# Recovering a filter prototype from cavity data

## Problem

A symmetric filter has three cavities in substrate-integrated waveguide. Two test structures gave these readings, made for the exercise and rounded as data are:

| Reading | Value | Standard error |
|---|---|---|
| Lower peak of cavities 1 and 2 coupled by their iris, $f_a$ | 58.64 GHz | 0.01 GHz |
| Upper peak of the same pair, $f_b$ | 61.40 GHz | 0.01 GHz |
| Reflection group delay of cavity 1 with its port, at resonance, $\tau$ | 219 ps | 2 ps |

The three errors are independent. Find the fractional bandwidth $F$, the prototype values $g_i$ and the passband ripple $L$.

**Premises.** Each cavity has one lossless mode at the same frequency $f_0$. Couplings and port loading are independent of frequency, adjacent cavities alone couple, and the probes do not load the pair. The response is equal-ripple with $g_0=g_4=1$, $g_3=g_1$ and ripple edges at $\Omega=\pm1$.

## From prototype to cavities

Let $x_i$ be the alternating inductor currents and capacitor voltages of the low-pass ladder. Inside it,

$$j\Omega g_i x_i=x_{i-1}-x_{i+1}.$$

At the source end, $x_{i-1}$ is replaced by the drive minus $x_1/g_0$; at the load end, $x_{i+1}$ is replaced by $x_n/g_{n+1}$. Here an end value $g$ is a conductance beside a series inductor and a resistance beside a shunt capacitor.

Set $y_i=\sqrt{g_i}\,x_i$ and $\Omega=\nu/F$, with $\nu=f/f_0-f_0/f$. Multiplying by $F/\sqrt{g_i}$ leaves $j\nu y_i$ on the left. On the right, the coupling terms then have the coefficients $\pm k_{i,i+1}$ and the damping terms $-1/Q_{e1}$ and $-1/Q_{en}$, with

$$k_{i,i+1}=\frac{F}{\sqrt{g_ig_{i+1}}},\qquad Q_{e1}=\frac{g_0g_1}{F},\qquad Q_{en}=\frac{g_ng_{n+1}}{F}.$$

## Reading the data

An isolated pair resonates at $\nu=\pm k$, so $f_0=\sqrt{f_af_b}$ and $k=(f_b-f_a)/f_0$. The cavity with its port has reflection phase $-2\arctan(Q_e\nu)$ plus a constant, so $\tau=2Q_e/(\pi f_0)$. Hence

- $f_0=$ 60.0 GHz
- $k=$ 0.0460
- $Q_e=\pi f_0\tau/2=$ 20.6

## Inversion

The product $q=kQ_e=\pi\tau(f_b-f_a)/2$ is free of $F$, and $q^2=g_1/g_2$. Multiplying the ladder's transfer matrices gives

$$|S_{21}|^{-2}=1+\tfrac14\left[g_1^2g_2\Omega^3-(2g_1-g_2)\Omega\right]^2.$$

Equating this to $1+\varepsilon^2\Omega^2(4\Omega^2-3)^2$ requires $g_1^2g_2=8\varepsilon$ and $2g_1-g_2=6\varepsilon$. Eliminating $\varepsilon$ gives

$$g_1=2\sqrt{\frac{2q^2-1}{3}},\quad g_2=\frac{g_1}{q^2},\quad F=\frac{g_1}{Q_e},\quad \varepsilon=\frac{g_1^3}{8q^2},$$

with $L=10\log_{10}(1+\varepsilon^2)$ in dB. The data give $q=$ 0.949, which satisfies the condition $2q^2>1$.

The inversion from $q$ to the prototype values is plotted as $g_1$ and $g_2$ against $q$, with $g_0=g_4=1$ held fixed and the measured $q$ marked by the vertical line. At this line $g_1$ rises steeply, while $g_2$ is close to its flat maximum at $q=1$, so a small error in $q$ shifts $g_1$ much more than $g_2$.

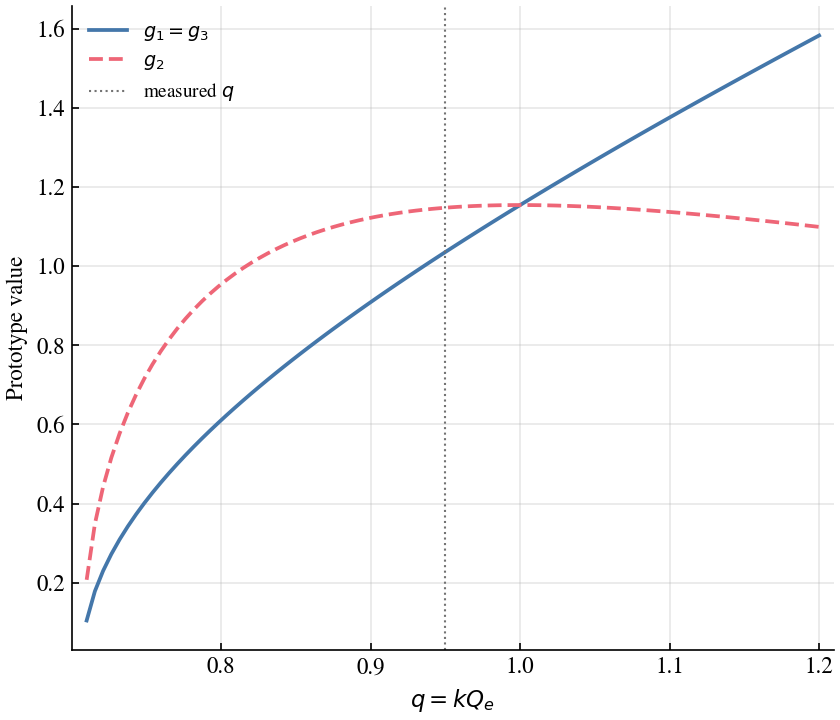

## Error propagation

To first order, with $\Delta=f_b-f_a$ and $\alpha=2q^2/(2q^2-1)$,

$$\left(\frac{\sigma_q}{q}\right)^2=\left(\frac{\sigma_\tau}{\tau}\right)^2+2\left(\frac{\sigma_f}{\Delta}\right)^2,$$

$$\frac{dg_1}{g_1}=\alpha\frac{dq}{q},\quad \frac{dg_2}{g_2}=(\alpha-2)\frac{dq}{q},\quad \frac{d\varepsilon}{\varepsilon}=(3\alpha-2)\frac{dq}{q}.$$

The ripple error follows as

$$\sigma_L=\frac{20}{\ln10}\,\frac{\varepsilon^2}{1+\varepsilon^2}\,(3\alpha-2)\,\frac{\sigma_q}{q}.$$

Since $F$ shares its readings with $q$, it is differentiated with respect to the raw data:

$$\left(\frac{\sigma_F}{F}\right)^2=(\alpha-1)^2\left(\frac{\sigma_\tau}{\tau}\right)^2+\sigma_f^2\left[\left(\frac{\alpha}{\Delta}+\frac1{2f_a}\right)^2+\left(\frac{\alpha}{\Delta}-\frac1{2f_b}\right)^2\right].$$

Here $\alpha=$ 2.25. 

## Answer

| Parameter | Value | Standard error |
|---|---|---|
| $F$ | 5.01 % | 0.08 % |
| $g_1=g_3$ | 1.035 | 0.024 |
| $g_2$ | 1.148 | 0.003 |
| $L$ | 0.101 dB | 0.010 dB |